# Equilibrium utilisation of HF on silicon dioxide

**Lecturer:** Take a silica tube filled with pure HF gas, held at temperature $T$ and closed by a piston that keeps the total pressure at $P$. The reaction is

$$\mathrm{SiO_2(s) + 4\,HF(g) \rightleftharpoons SiF_4(g) + 2\,H_2O(g)}.$$

We want the fraction $x$ of the HF that has been consumed at equilibrium. The premises are:

1. The gas contains HF, SiF₄ and H₂O and no other species, and it is an ideal mixture.
2. The silica is a pure solid phase, and some of it remains at equilibrium.
3. The chemical potential of the solid is its standard value $\mu_s^\circ(T)$ at every $P$ considered.
4. $T$ and $P$ are constant during the reaction.

The standard pressure is $p_0$, and $R$ is the gas constant.

**Student:** Then I write down the equilibrium constant and put in the concentrations.

**Lecturer:** First we need to know why that constant fixes the composition. Let $\xi$ be the extent of reaction in moles. At constant $T$ and $P$ the Gibbs energy changes by $dG=\sum_i \mu_i\,dn_i$, and the reaction ties the changes together:

$$dn_{\mathrm{SiO_2}}=-d\xi,\quad dn_{\mathrm{HF}}=-4\,d\xi,\quad dn_{\mathrm{SiF_4}}=d\xi,\quad dn_{\mathrm{H_2O}}=2\,d\xi .$$

Therefore

$$\frac{dG}{d\xi}=\mu_{\mathrm{SiF_4}}+2\mu_{\mathrm{H_2O}}-4\mu_{\mathrm{HF}}-\mu_s^\circ .$$

Each ideal gas has $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p_0)$, where $p_i$ is its partial pressure. Collecting the standard terms into $\Delta_rG^\circ(T)$ gives

$$\frac{dG}{d\xi}=\Delta_rG^\circ+RT\ln Q,\qquad Q=\frac{(p_{\mathrm{SiF_4}}/p_0)\,(p_{\mathrm{H_2O}}/p_0)^2}{(p_{\mathrm{HF}}/p_0)^4}.$$

With the definition $K=\exp[-\Delta_rG^\circ/(RT)]$ this becomes

$$\frac{dG}{d\xi}=RT\ln\frac{Q}{K}.$$

The derivative vanishes where $Q=K$.

**Student:** I object to the missing silica. A thicker tube offers more reactant, so it should consume more HF.

**Lecturer:** The amount of solid multiplies $\mu_s^\circ$ in $G$, but $\mu_s^\circ$ itself does not depend on that amount. The derivative therefore contains $\mu_s^\circ$ and no amount of silica. What the tube must do is satisfy premise 2. If we start with $n_0$ moles of HF, the reaction uses $n_0x/4$ moles of silica. Since $x<1$, an initial $n_0/4$ moles is enough.

**Student:** Fine. Now the composition. The consumed HF is $n_0x$, so $\xi=n_0x/4$.

**Lecturer:** Yes, and the amounts in the gas follow from the stoichiometry:

| Gas | Initial amount | Amount at consumed fraction $x$ |
|---|---|---|
| HF | $n_0$ | $n_0(1-x)$ |
| SiF₄ | 0 | $n_0x/4$ |
| H₂O | 0 | $n_0x/2$ |

The total is

$$n_{\mathrm{gas}}=n_0\left(1-x+\frac{x}{4}+\frac{x}{2}\right)=\frac{n_0(4-x)}{4}.$$

Dividing each amount by this total gives the mole fractions:

$$y_{\mathrm{HF}}=\frac{4(1-x)}{4-x},\qquad y_{\mathrm{SiF_4}}=\frac{x}{4-x},\qquad y_{\mathrm{H_2O}}=\frac{2x}{4-x}.$$

**Student:** The total pressure multiplies every partial pressure equally. It should cancel from the ratio.

**Lecturer:** Count the factors. With $p_i=y_iP$, the numerator of $Q$ carries $P^3$ and the denominator carries $P^4$. One factor of $P$ survives in the denominator:

$$Q=\frac{y_{\mathrm{SiF_4}}\,y_{\mathrm{H_2O}}^2}{y_{\mathrm{HF}}^4}\,\frac{p_0}{P}.$$

Now insert the mole fractions:

$$Q=\frac{4x^3}{(4-x)^3}\cdot\frac{(4-x)^4}{256\,(1-x)^4}\cdot\frac{p_0}{P}
=\frac{x^3(4-x)}{64\,(1-x)^4}\,\frac{p_0}{P}.$$

Setting $Q=K$ gives the result:

$$\boxed{K=\frac{x^3(4-x)}{64\,(1-x)^4}\,\frac{p_0}{P}}$$

**Student:** That is a quartic equation in $x$. It could have several roots between 0 and 1, and a vanishing derivative could also mark a maximum of $G$.

**Lecturer:** Both doubts are settled by one function. Define

$$f(x)=\frac{x^3(4-x)}{64(1-x)^4},$$

so that the equilibrium condition reads $f(x)=KP/p_0$. Its logarithmic derivative is

$$\frac{d\ln f}{dx}=\frac{3}{x}-\frac{1}{4-x}+\frac{4}{1-x}.$$

Over the common denominator $x(1-x)(4-x)$, the numerator is

$$3(4-x)(1-x)-x(1-x)+4x(4-x)$$
$$=(12-15x+3x^2)+(-x+x^2)+(16x-4x^2)=12.$$

All powers of $x$ cancel, which leaves

$$\frac{d\ln f}{dx}=\frac{12}{x(1-x)(4-x)}>0\qquad(0<x<1).$$

So $f$ rises strictly. It tends to 0 as $x\to0$ and grows without bound as $x\to1$. Being continuous, it takes the positive value $KP/p_0$ exactly once.

**Student:** And the minimum?

**Lecturer:** Because $\xi=n_0x/4$,

$$\frac{dG}{dx}=\frac{n_0}{4}\frac{dG}{d\xi}=\frac{n_0RT}{4}\ln\frac{Q}{K}.$$

At fixed $P$, $Q$ is proportional to $f$. Below the root $Q<K$, so $G$ falls as $x$ increases. Above it $Q>K$, so $G$ rises. The root is the minimum of $G$.

**Student:** I still distrust the pressure effect. Compressing the gas raises the partial pressures of SiF₄ and H₂O as well. Why shouldn't that drive the reaction backwards?

**Lecturer:** Start at equilibrium and multiply $P$ by $\lambda>1$ while the composition is held fixed. The products contribute $\lambda^3$ to $Q$, and HF contributes $\lambda^4$ to its denominator. Hence $Q$ changes from $K$ to $K/\lambda$. Now $Q<K$, and $G$ falls when more HF is consumed.

For the size of the response, take the logarithm of the equilibrium condition:

$$\ln f(x)=\ln K+\ln\frac{P}{p_0}.$$

$K$ depends on $T$ alone, so differentiation at constant $T$ gives

$$\left(\frac{\partial x}{\partial\ln P}\right)_T=\frac{1}{d\ln f/dx}=\frac{x(1-x)(4-x)}{12}>0.$$

Utilisation rises with pressure. The cause is the fall in gas moles from 4 to 3 per reaction as written.

**Student:** But pressure acts on the solid too, and premise 3 hides that.

**Lecturer:** Then relax premise 3. Give the solid a constant molar volume $V_s>0$, so that $\mu_s=\mu_s^\circ+V_s(P-p_0)$. Silica is a reactant, and $\mu_s$ enters $dG/d\xi$ with a minus sign. The condition becomes

$$\ln f(x)=\ln K+\ln\frac{P}{p_0}+\frac{V_s(P-p_0)}{RT}.$$

The extra term also increases with $P$, so the direction of the effect stands. At $P=p_0$ the term is zero, and the boxed equation is recovered.

**Student:** Let me try it with numbers, under the original premises.

**Lecturer:** Use a model silica tube at 900 K and 1 bar, with $p_0=$ 1 bar. We need $\Delta_rG^\circ$ at this temperature. For the model, assume $-\Delta_rG^\circ=$ 25 kJ/mol, per mole of reaction as written.

**Student:** Then $K=\exp[-\Delta_rG^\circ/(RT)]$ is 28.2. I solve

$$x^3(4-x)=64\,\frac{KP}{p_0}\,(1-x)^4$$

between 0 and 1 and find $x=$ 0.823. The model consumes 82.3 percent of its HF.

**Lecturer:** Check it through the partial pressures.

**Student:** From $p_i=y_iP$ I get:

| Gas | Partial pressure (bar) |
|---|---|
| HF | 0.223 |
| SiF₄ | 0.259 |
| H₂O | 0.518 |

Putting the unrounded values into $Q$ returns 28.2, which is $K$. The pressure response $\partial x/\partial\ln P$ is 0.0386. If I double the pressure at the same temperature and solve again, $x$ rises to 0.848.

**Lecturer:** The gas amount at the original pressure has meanwhile fallen to 0.794 of its initial value. These numbers belong to the model, since they rest on the assumed $\Delta_rG^\circ$.

Every curve of $x$ against $P$ rises, and a larger $-\Delta_rG^\circ$ gives a higher utilisation at each pressure. The temperature is held at 900 K, and the middle curve has the assumed $-\Delta_rG^\circ$ of 25 kJ/mol, while the other two have zero and twice that value.

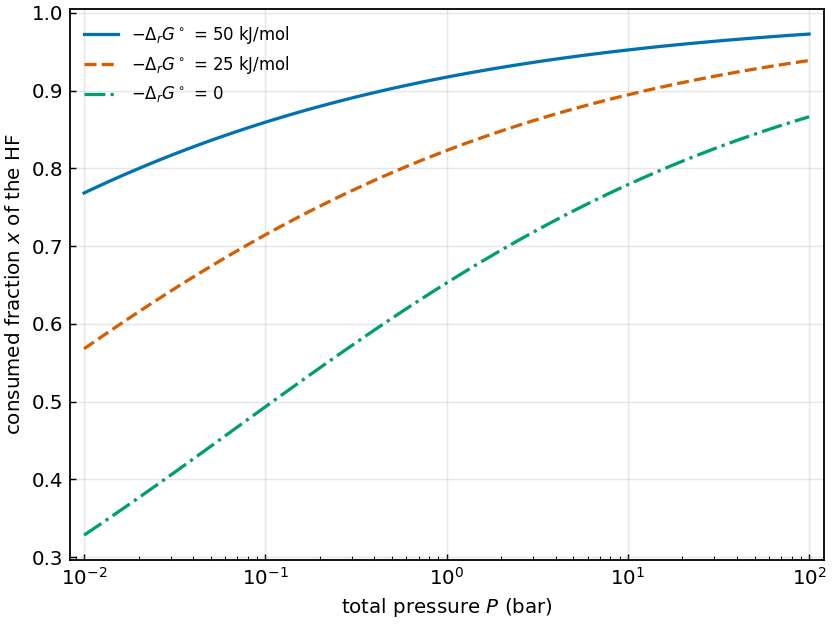

